# Appendix. The well-mixed assumption in the Rayleigh enrichment of a flux activator

## A.1 Where the assumption enters

A liquid soldering flux consists of a solvent S and an activator A, present in amounts $n_S$ and $n_A$ per unit area of substrate. A subscript 0 marks an initial value. Three premises hold throughout.

1. The liquid is a single ideal solution at a uniform, constant temperature $T$. The activator neither reacts nor crystallises.
2. The vapour is an ideal gas in equilibrium with the liquid at the surface, and an open flow keeps the partial pressures of both species at zero far from it.
3. Each species $i$ crosses the gas boundary layer at a rate proportional to its concentration difference across that layer, with a constant mass-transfer coefficient $k_i$.

With Raoult's law, the molar evaporation rate per unit area is

$$J_i=-\frac{dn_i}{dt}=\frac{k_i\,p_i^*}{RT}\,x_i^{\mathrm{surf}},\tag{1}$$

where $R$ is the gas constant, $p_i^*$ the vapour pressure of the pure liquid reference state, and $x_i^{\mathrm{surf}}$ the mole fraction in the liquid at the surface. Dividing the two rates eliminates time:

$$\frac{dn_A}{dn_S}=r\,\frac{x_A^{\mathrm{surf}}}{x_S^{\mathrm{surf}}},\qquad r=\frac{k_A\,p_A^*}{k_S\,p_S^*}.\tag{2}$$

Define the remaining solvent fraction $f$, the drying coordinate $s$ and the surface enrichment factor $E$ by

$$f=\frac{n_S}{n_{S0}},\qquad s=-\ln f,\qquad E=\frac{x_A^{\mathrm{surf}}/x_S^{\mathrm{surf}}}{n_A/n_S}.$$

Equation (2) then reads $d\ln n_A/ds=-rE$. The logarithmic loss of activator is therefore

$$L\equiv-\ln\frac{n_A}{n_{A0}}=r\int_0^s E\,ds'.\tag{3}$$

Up to here nothing has been assumed about the distribution of activator inside the liquid. The well-mixed assumption is the statement $E=1$: the surface has the mean composition. It turns Eq. (3) into the Rayleigh law,

$$\frac{n_A}{n_{A0}}=f^{\,r},\qquad Q\equiv\frac{n_A/n_S}{n_{A0}/n_{S0}}=f^{\,r-1}.\tag{4}$$

For $r<1$ the relative activator-to-solvent ratio $Q$ rises as $f$ falls. The same inequality makes the escaping vapour poorer in activator than the surface liquid, so the excess is left behind at the surface and has to be carried inwards. Dropping the assumption means calculating $E$ for a finite rate of this transport.

## A.2 A film mixed by diffusion

Take a planar film occupying $0<z<h(t)$ on an impermeable substrate, with an initially uniform activator concentration $c_0$. The liquid is at rest, and the activator has a constant diffusivity $D$. The solution is treated in the dilute limit, at leading order in the activator mole fraction. The solvent then has a constant molar concentration $c_S$ and $x_S^{\mathrm{surf}}=1$ in Eq. (1), so the surface recedes at the constant speed

$$v=-\frac{dh}{dt}=\frac{k_S\,p_S^*}{RT\,c_S},\qquad h=h_0f.\tag{5}$$

The activator concentration $c(z,t)$ obeys $\partial_tc=D\,\partial_z^2c$, with $\partial_zc=0$ at the substrate. Activator crosses the receding surface at the rate $vc-D\,\partial_zc$ per unit area. By Eq. (2) this rate equals $rJ_Sc/c_S=rvc$, which gives

$$D\,\partial_zc=(1-r)\,v\,c\qquad\text{at }z=h.\tag{6}$$

Introduce the scaled height $\xi=z/h$ and the initial and current Péclet numbers

$$P=\frac{vh_0}{D},\qquad \lambda=\frac{vh}{D}=Pf=Pe^{-s}.\tag{7}$$

Thus $P$ is the diffusion time $h_0^2/D$ divided by the drying time $h_0/v$. Since $ds/dt=v/h$ and, at fixed $z$, $\partial_t\xi=\xi v/h$, the diffusion equation becomes

$$\lambda\,(\partial_sc+\xi\,\partial_\xi c)=\partial_\xi^2c.\tag{8}$$

Write $c=\bar c\,u$, where $\bar c=n_A/h$ is the mean concentration. The profile $u$ has unit mean over $0<\xi<1$, and its surface value is $E$. Equation (3) and $h=h_0e^{-s}$ give $d\ln\bar c/ds=1-rE$, so that

$$\lambda\left[\partial_su+(1-rE)\,u+\xi\,\partial_\xi u\right]=\partial_\xi^2u,\tag{9}$$

$$\partial_\xi u\big|_{\xi=0}=0,\qquad \partial_\xi u\big|_{\xi=1}=(1-r)\,\lambda E.\tag{10}$$

As $\lambda\to0$ these equations give $u=1$. The Rayleigh law is therefore the limit $P\to0$, and the correction can be ordered in powers of $P$ at fixed $r$.

## A.3 The first correction

Seek a slowly varying solution that depends on $s$ through $\lambda$, so that $\partial_s=-\lambda\,\partial_\lambda$:

$$u=1+\lambda u_1(\xi)+\lambda^2u_2(\xi)+\dots$$

Each $u_j$ has zero mean. At first order Eq. (9) reads $u_1''=1-r$, with primes denoting derivatives with respect to $\xi$. The solution with zero slope at the substrate and zero mean is

$$u_1=(1-r)\left(\frac{\xi^2}{2}-\frac16\right).\tag{11}$$

Its surface slope is $1-r$, as Eq. (10) requires. Its surface value gives

$$E=1+\frac{(1-r)\,Pf}{3}+O(P^2).\tag{12}$$

Insert this in Eq. (3) and use $\int_0^se^{-s'}ds'=1-f$. The corrected Rayleigh law is

$$\boxed{\;\frac{n_A}{n_{A0}}=f^{\,r}\exp\left[-\frac{r(1-r)}{3}\,P\,(1-f)+O(P^2)\right]\;}\tag{13}$$

and $Q$ is multiplied by the same exponential factor.

For $0<r<1$ the surface is richer than the mean, and the film retains less activator than Eq. (4) predicts. The first-order term in the exponent stays bounded as $f\to0$, because the current Péclet number shrinks with the film. Since $r(1-r)\le1/4$, its magnitude does not exceed $P/12$ in this range of $r$.

The rate of enrichment is, to first order,

$$\frac{d\ln Q}{ds}=1-rE=(1-r)\left(1-\frac{r\lambda}{3}\right).\tag{14}$$

For $r\lambda<3$ it has the sign of $1-r$. The criterion $r<1$ for enrichment therefore survives the first correction.

## A.4 The next term and the start-up of the profile

Two contributions to $L$ arise at order $P^2$, and together they measure the truncation in Eq. (13). The first comes from the slowly varying profile. At second order Eq. (9) gives

$$u_2''=\xi u_1'-r\,u_1-r\,u_1(1)=(1-r)\left[\left(1-\frac r2\right)\xi^2-\frac r6\right].$$

With zero slope at the substrate and zero mean,

$$u_2=(1-r)\left[\frac{(2-r)\,\xi^4}{24}-\frac{r\,\xi^2}{12}-\frac1{60}+\frac{13r}{360}\right].$$

The surface slope is $(1-r)^2/3=(1-r)\,u_1(1)$, in agreement with Eq. (10). The surface value yields

$$E=1+e_1+e_2+O(P^3),\qquad e_1=\frac{(1-r)Pf}{3},\qquad e_2=\frac{(1-r)(3-4r)P^2f^2}{45}.\tag{15}$$

The second contribution arises because the film starts uniform, whereas the slowly varying profile is curved at $s=0$. The difference $\phi$ between the true and the slowly varying profile starts as $-Pu_1$ at leading order. Over an interval of $s$ of order $P$ it obeys, again at leading order, $P\,\partial_s\phi=\partial_\xi^2\phi$ with zero slope at both ends. From the cosine series

$$\frac{\xi^2}{2}-\frac16=\sum_{m=1}^\infty\frac{2(-1)^m}{m^2\pi^2}\cos m\pi\xi,$$

its surface value is

$$\phi(1,s)=-(1-r)\,P\sum_{m=1}^\infty\frac{2}{m^2\pi^2}\,e^{-m^2\pi^2s/P}.\tag{16}$$

The slowest mode decays with the time constant $h_0^2/(\pi^2D)$, and $|\phi(1,s)|\le|1-r|\,(P/3)\,e^{-\pi^2s/P}$. Because $\sum_m2/(m\pi)^4=1/45$, the integral of Eq. (16) over $s$ is $-(1-r)P^2/45$. The start-up thus leaves the first-order term of Eq. (13) unchanged.

Adding this integral to that of Eq. (15) gives

$$L=rs\,(1+\epsilon_1+\epsilon_2)+O(P^3),\tag{17}$$

$$\epsilon_1=\frac{(1-r)P\,(1-f)}{3s},\qquad \epsilon_2=\frac{(1-r)P^2\left[(3-4r)(1-f^2)-2\right]}{90\,s}.$$

Equations (15) and (17) are expansions for small $P$ at fixed $r$, valid after the start-up, that is, for $s\gg P/\pi^2$.

## A.5 A closed-form check at r = 1/2

Substitute

$$c=c_0\,f^{-1/2}\,e^{\lambda\xi^2/4}\,\psi(\xi,\tau),\qquad \tau=\frac1\lambda-\frac1P.$$

Equation (8) becomes $\partial_\tau\psi=\partial_\xi^2\psi$, with $\partial_\xi\psi=0$ at the substrate and $\partial_\xi\psi=(\tfrac12-r)\lambda\psi$ at the surface. For $r=1/2$ both slopes vanish. Then $\psi$ relaxes to the mean of its initial profile $e^{-P\xi^2/4}$, with a remainder that decays as $e^{-\pi^2\tau}$. Apart from that remainder, and for any $P$,

$$\frac{n_A}{n_{A0}}=f^{1/2}\,G(Pf)\,G(-P),\qquad G(y)=\int_0^1e^{y\xi^2/4}\,d\xi.\tag{18}$$

Using $\ln G(y)=y/12+y^2/360+O(y^3)$,

$$\ln\left[G(Pf)\,G(-P)\right]=-\frac{P(1-f)}{12}+\frac{P^2(1+f^2)}{360}+O(P^3).\tag{19}$$

This equals $-rs(\epsilon_1+\epsilon_2)$ at $r=1/2$, and so confirms both orders of Eq. (17), including the start-up term, for that value of $r$.

## A.6 Size of the correction for succinic acid in isopropanol

The preheat is represented by an isothermal hold at 320 K of a film of initial thickness 100 µm, containing 1 % succinic acid by mass in isopropanol. The molecular masses are given as 118.09 amu for the acid and 60.1 amu for the solvent. The remaining parameters are assumed round values, so the results below belong to this model flux and are not measured properties of the real mixture.

| Assumed parameter | Value |
|---|---|
| Solvent vapour pressure $p_S^*$ | 20000 Pa |
| Activator vapour pressure $p_A^*$ (liquid reference state) | 0.02 Pa |
| Solvent mass-transfer coefficient $k_S$ | 5 mm/s |
| Activator mass-transfer coefficient $k_A$ | 4 mm/s |
| Liquid density | 800 kg/m³ |
| Activator diffusivity $D$ | 10⁻⁹ m²/s |
| Activator mass fraction at saturation $w_{\mathrm{sat}}$ | 5 % |

The density divided by the solvent's molar mass gives $c_S$ = 1.33 × 10⁴ mol/m³. Equations (2), (5) and (7) then give $r$ = 8.0 × 10⁻⁷, $v$ = 2.82 µm/s and $P$ = 0.282. The drying time $h_0/v$ is 35.4 s, and the start-up time constant is 1.01 s.

The next table lists the well-mixed enrichment $Q$ from Eq. (4), the surface excess from Eq. (15) and the relative change of the logarithmic loss from Eq. (17).

| $f$ | $Q$, well mixed | $e_1$ (%) | $e_2$ (%) | $\epsilon_1$ (%) | $\epsilon_2$ (%) |
|---|---|---|---|---|---|
| 0.8 | 1.25 | 7.53 | 0.34 | 8.44 | −0.37 |
| 0.6 | 1.67 | 5.65 | 0.19 | 7.37 | −0.014 |
| 0.4 | 2.50 | 3.76 | 0.085 | 6.16 | 0.050 |
| 0.2 | 5.00 | 1.88 | 0.021 | 4.68 | 0.048 |

In every row each second-order term is less than a twentieth of its first-order partner in magnitude. The bound on the start-up term of $E$ is 0.0039 % in the first row, smaller than $e_2$ there, and it decreases with further drying.

**Retained activator.** At $f$ = 0.2 the well-mixed loss is $rs$ = 1.29 × 10⁻⁶. The fraction evaporated, $1-e^{-L}$, differs from $L$ by less than $L^2/2$, so $\epsilon_1$ also measures the relative change of that fraction. Finite diffusion raises the loss by 4.68 % at first order, but lowers the retained amount and $Q$ by a relative amount of 6.0 × 10⁻⁸, because the exponent in Eq. (13) carries the factor $r$.

For a model activator with $r=1/2$, where $r(1-r)$ is greatest, the same $P$ and $f$ give a first-order exponent of −0.01882. Adding the second-order term gives −0.01859, and the closed form (18) gives −0.01859.

The two expansions and the closed form nearly coincide at the model value $P$ = 0.282; at larger $P$ the first order increasingly overstates the extra loss, and the second-order term removes most of the difference. The figure shows the exponent $\ln[n_A/(n_{A0}f^{\,r})]$, which is zero for a well-mixed film, against $P$ at $r=1/2$ and $f$ = 0.2.

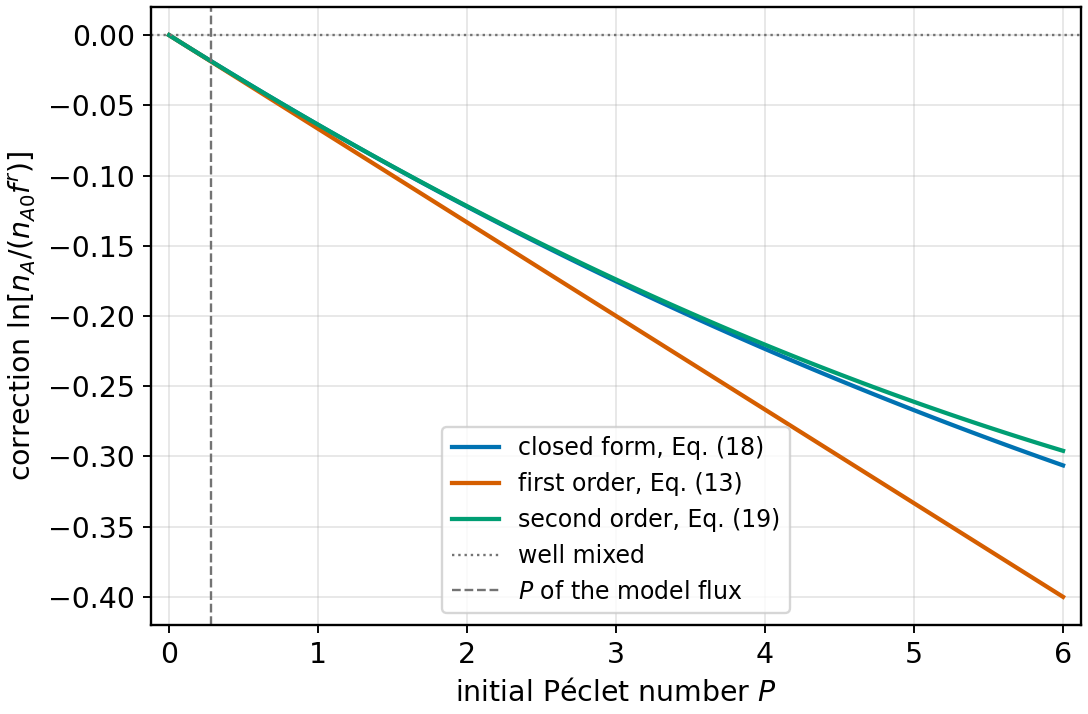

**Onset of saturation.** The range in which the solution is undersaturated ends when the surface ratio $QE$ reaches

$$Q_{\mathrm{sat}}=\frac{w_{\mathrm{sat}}/(1-w_{\mathrm{sat}})}{w_0/(1-w_0)},$$

where $w_0$ is the initial mass fraction. In the model $Q_{\mathrm{sat}}$ = 5.21, corresponding to a rise of the surface mole fraction from 0.51 % to 2.6 %. A well-mixed film saturates at $f_*=Q_{\mathrm{sat}}^{-1/(1-r)}$. Equations (12) and (13) give, to first order,

$$\ln(QE)=(1-r)\left\{-\ln f+\frac P3\left[f-r(1-f)\right]\right\}.$$

Setting this equal to $\ln Q_{\mathrm{sat}}$ and expanding about $f_*$ yields

$$f_{\mathrm{sat}}=f_*\left\{1+\frac P3\left[f_*-r(1-f_*)\right]\right\}+O(P^2).\tag{20}$$

At this order the surface saturates earlier than the well-mixed film if $f_*>r/(1+r)$, which the model satisfies. The threshold moves from $f_*$ = 0.192 to $f_{\mathrm{sat}}$ = 0.195, an advance of 0.12 s. All the tabulated rows lie before this point.

**Thickness criterion.** Since $f\le1$ and $1-f\le s$, both $e_1$ and $\epsilon_1$ are bounded by $(1-r)P/3$, which is 9.41 % in the model. The first-order errors of the well-mixed assumption in surface composition and in activator loss therefore stay below a tolerance $\eta$ if

$$h_0<\frac{3\eta D}{(1-r)\,v}.\tag{21}$$

For a tolerance of 1 %, the model flux meets this condition with films thinner than 10.6 µm.